Dear colleague,

Your film of mean thickness $h=50$~nm lies on a polystyrene brush. It is a lamellar diblock copolymer with one polystyrene block, and its lamellae lie parallel to the substrate. Part of its surface sits on an upper terrace and the rest on a lower one. The question is how the area fraction $\phi$ of the upper terrace responds when one condition is changed and all others are kept:

\begin{enumerate}
\item[(a)] the mean thickness rises by 3~nm;
\item[(b)] the mean thickness rises by 8~nm;
\item[(c)] the chains are made 5\% longer at the same composition;
\item[(d)] the chains are made 20\% shorter at the same composition;
\item[(e)] the brush is replaced by one that attracts the other block;
\item[(f)] the polystyrene brush attracts the polystyrene block more strongly.
\end{enumerate}

I treat a model film. Its equilibrium period is assumed to be $L_0=28$~nm. The polystyrene block is assumed to be preferred both at the brush and at the free surface; this is symmetric wetting. Thickness is counted from the top of the brush, whose boundary with the film is taken as sharp. The copolymer is incompressible, and it covers the whole brush. The numbers below belong to this model.

\section*{The allowed thicknesses}

Call the polystyrene block A and the other block B. A parallel film is a stack of monolayers of chains, each half a period thick, with neighbouring monolayers pointing in opposite directions. If A touches the brush, the first monolayer shows B at its top, the second shows A, and so on. The same block at both surfaces therefore requires an even number $m$ of monolayers, and different blocks require an odd number.

Let a chain have $N$ segments of volume $v$. In a monolayer of thickness $L/2$ it occupies the area $2Nv/L$, and it crosses one A--B interface of tension $\sigma$. With a stretching energy $\kappa L^2/N$, where $\kappa$ and $\sigma$ do not depend on $N$ or $L$, the energy per chain is
\begin{equation}
f(L)=\frac{\kappa L^2}{N}+\frac{2\sigma vN}{L}.
\label{eq:chain}
\end{equation}
Setting $f'(L)=0$ gives
\begin{equation}
L_0=\left(\frac{\sigma v}{\kappa}\right)^{1/3}N^{2/3}.
\label{eq:period}
\end{equation}
In terms of $x=L/L_0$, equation \eqref{eq:chain} becomes $f=(\kappa L_0^2/N)(x^2+2/x)$, so that
\begin{equation}
f(L)-f(L_0)=\frac{\kappa L_0^2}{N}\,\frac{(x-1)^2(x+2)}{x}\ \ge 0 .
\label{eq:excess}
\end{equation}
Equality requires $x=1$.

Now divide the film into terraces with area fractions $a_i$, thicknesses $t_i$ and $m_i$ monolayers. The local period is $L_i=2t_i/m_i$. Let $\Gamma$ be the surface energy per area when both surfaces carry their preferred blocks; any other choice of blocks costs more. The energy of the steps between terraces is left out of the model. Since a terrace holds $t_i/(Nv)$ chains per area, the mean energy per area obeys
\begin{equation}
E\ \ge\ \Gamma+\sum_i a_i t_i\,\frac{f(L_i)}{Nv}
\ \ge\ \Gamma+h\,\frac{f(L_0)}{Nv},
\qquad \sum_i a_i t_i=h .
\label{eq:bound}
\end{equation}
The bound is reached when every terrace has the preferred blocks at its surfaces and the period $L_0$. The allowed thicknesses are then
\begin{equation}
h_n=(n+\delta)L_0,\qquad
\delta=\begin{cases}0 & \text{symmetric wetting},\ n\ge 1,\\[2pt]
\tfrac12 & \text{antisymmetric wetting},\ n\ge 0.\end{cases}
\label{eq:levels}
\end{equation}
Antisymmetric wetting means that the two surfaces prefer different blocks.

\section*{The area fraction}

The bound in \eqref{eq:bound} has the same value for every mixture of allowed thicknesses with mean $h$. I therefore add one premise: the film shows the two neighbouring levels that enclose its mean thickness, $h_n\le h<h_n+L_0$. Conservation of volume then reads
\begin{equation}
\phi\,(h_n+L_0)+(1-\phi)\,h_n=h ,
\end{equation}
and hence
\begin{equation}
\boxed{\ \phi=\frac{h-h_n}{L_0}=\frac{h}{L_0}-n-\delta\ }
\label{eq:phi}
\end{equation}
The step between the terraces has height $L_0$ for either kind of wetting. The fraction $\phi$ states how much area is high. It does not state whether that area forms separate islands or a connected sheet with holes.

For your film the levels are $L_0=28$~nm and $2L_0=56$~nm, and the upper one covers the fraction $\phi=0.786$.

\section*{Prediction by reasoning}

\textbf{(a) Slightly thicker film.} The period and the wetting are untouched, so both levels stay where they are. The added material can be stored only by turning lower terrace into upper terrace. The fraction rises. Each converted unit of area takes up a layer of thickness $L_0$, so the rise is the added thickness divided by $L_0$.

\textbf{(b) Much thicker film.} The same conversion begins, but it ends when the whole film has reached $2L_0$. This takes $2L_0-h=6$~nm of added thickness, which is less than the 8~nm supplied. The remainder starts a new terrace at $3L_0$. What was the upper level is now the lower one, and the new upper terrace is small. The reported fraction falls although the film has grown.

\textbf{(c) Longer chains.} By \eqref{eq:period} the period grows, and both levels move up. The volume is fixed, so less area can stand at the upper level. The fraction falls, and the step becomes higher.

\textbf{(d) Much shorter chains.} Both levels move down, and the fraction at first rises. It reaches one when $2L_0$ has sunk to the mean thickness. With still shorter chains the film needs a third period on part of its area, and the count starts again from zero. The sign of the total change depends on whether this point is passed, which the calculation must decide.

\textbf{(e) The other brush.} B now sits at the bottom and A still sits at the top. The number of monolayers must be odd, and every level shifts by half a period. The fraction therefore changes by exactly one half. Your present fraction exceeds one half, so the change is a fall; a fraction below one half would have risen.

\textbf{(f) A stronger preference for the same block.} Both terraces show the same block to the brush. The extra attraction lowers their energies by the same amount per area, which changes $\Gamma$ in \eqref{eq:bound} and nothing else. The fraction stays the same.

\section*{Prediction by calculation}

As long as no level is crossed, $n$ is constant and \eqref{eq:phi} gives
\begin{equation}
d\phi=\frac{h}{L_0}\left(\frac{dh}{h}-\frac{dL_0}{L_0}\right)
=\frac{h}{L_0}\left(\frac{dh}{h}-\frac23\,\frac{dN}{N}\right).
\label{eq:response}
\end{equation}
The second form uses \eqref{eq:period}. One nanometre of period thus acts against one nanometre of thickness, with a weight $h/L_0=1.79$ times as large.

\textbf{(a)} The thickness becomes 53~nm, still below $2L_0$. The change is
\begin{equation}
\Delta\phi=\frac{\Delta h}{L_0}=0.107,
\end{equation}
and the new fraction is 0.893.

\textbf{(b)} The thickness becomes 58~nm, which lies between $2L_0$ and $3L_0$. With $n=2$,
\begin{equation}
\phi=\frac{h+\Delta h}{L_0}-2=0.071.
\end{equation}
Inserting $n=1$ instead would give a fraction above one, which no area can have.

\textbf{(c)} Let $r$ be the ratio of the new chain length to the old one. The period becomes $L_0r^{2/3}=28.9$~nm, and
\begin{equation}
\phi=\frac{h}{L_0r^{2/3}}-1=0.729.
\end{equation}
The change is $-0.0571$. The linear law \eqref{eq:response} gives $-0.0595$. It overstates the fall because $r^{-2/3}$ is a convex function of $r$ and lies above its tangent at $r=1$.

\textbf{(d)} The upper level meets the mean thickness when $2L_0r^{2/3}=h$, that is, at
\begin{equation}
r_c=\left(\frac{h}{2L_0}\right)^{3/2}=0.844.
\end{equation}
This corresponds to a shortening by 15.6\%. The planned shortening goes beyond it. The period is now 24.1~nm, the film lies between two and three periods, and
\begin{equation}
\phi=\frac{h}{L_0r^{2/3}}-2=0.072.
\end{equation}
The total change is a fall.

The chain-length ratio $r$ is varied in the figure at the fixed mean thickness $h=50$~nm, with symmetric wetting and a period of 28~nm at $r=1$; the curves show the area fractions of terraces one, two and three periods thick. As the chains are shortened, the two-period terrace grows until it covers the whole film at $r_c$, and beyond this point it is the lower terrace and gives way to the three-period one. The points mark $\phi$, which always belongs to the upper terrace and therefore passes from one curve to another at $r_c$.

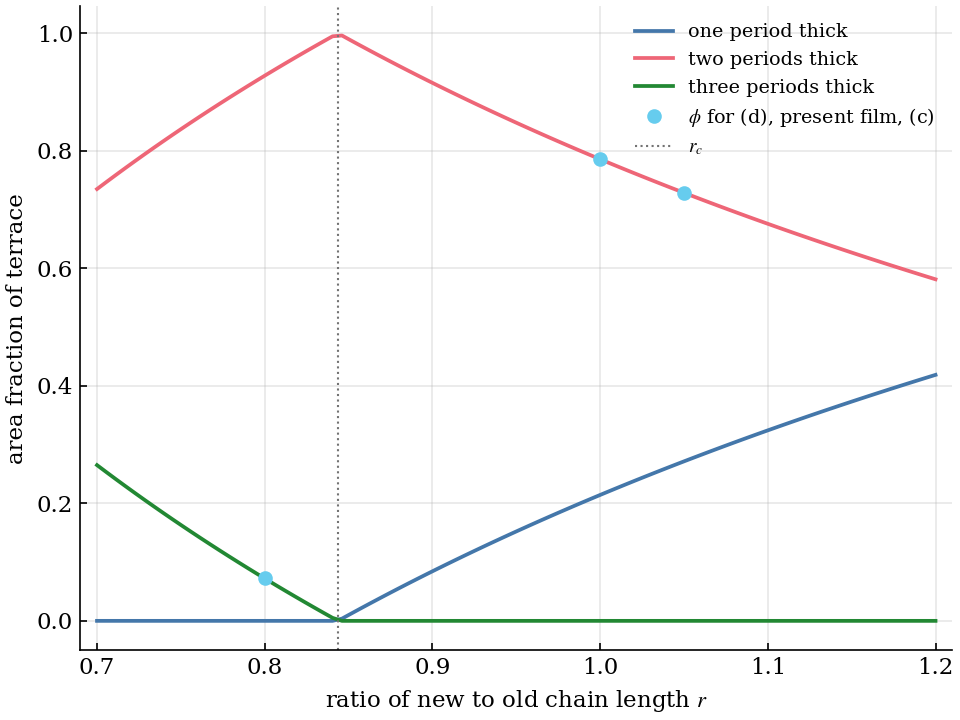

\textbf{(e)} The levels that enclose the film are $\tfrac32L_0=42$~nm and $\tfrac52L_0=70$~nm. Hence
\begin{equation}
\phi=\frac{h}{L_0}-\frac32=0.286,
\end{equation}
which is one half less than before.

\textbf{(f)} No quantity in \eqref{eq:phi} has changed, so $\Delta\phi=0$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Condition & Lower level (nm) & Step (nm) & $\phi$ & $\Delta\phi$\\
\hline
Present film & 28 & 28 & 0.786 & --- \\
(a) slightly thicker & 28 & 28 & 0.893 & $0.107$\\
(b) much thicker & 56.0 & 28 & 0.071 & $-0.714$\\
(c) longer chains & 28.9 & 28.9 & 0.729 & $-0.057$\\
(d) shorter chains & 48.3 & 24.1 & 0.072 & $-0.714$\\
(e) other brush & 42.0 & 28 & 0.286 & $-0.500$\\
(f) stronger preference & 28 & 28 & 0.786 & $0$\\
\hline
\end{tabular}
\end{center}

\section*{What to read from the two observables}

Cases (b) and (d) give fractions that agree within two per cent of their value, so the fraction alone hardly separates them. The step height does: it remains $L_0$ when material is added and shrinks when the chains are shortened. Case (e) also leaves the step unchanged. To tell it from a change of thickness you need the mean thickness as well, because $\phi$ and $L_0$ fix $h$ only up to a whole number of half periods when the wetting is unknown.

The same formula tells you how to cancel a response. The fraction depends on thickness and period through $h/L_0$, so it stays constant if $h$ grows in proportion to $N^{2/3}$. For the longer chains of case (c), a mean thickness of 51.65~nm restores the fraction 0.786. The step height keeps its new value of 28.9~nm.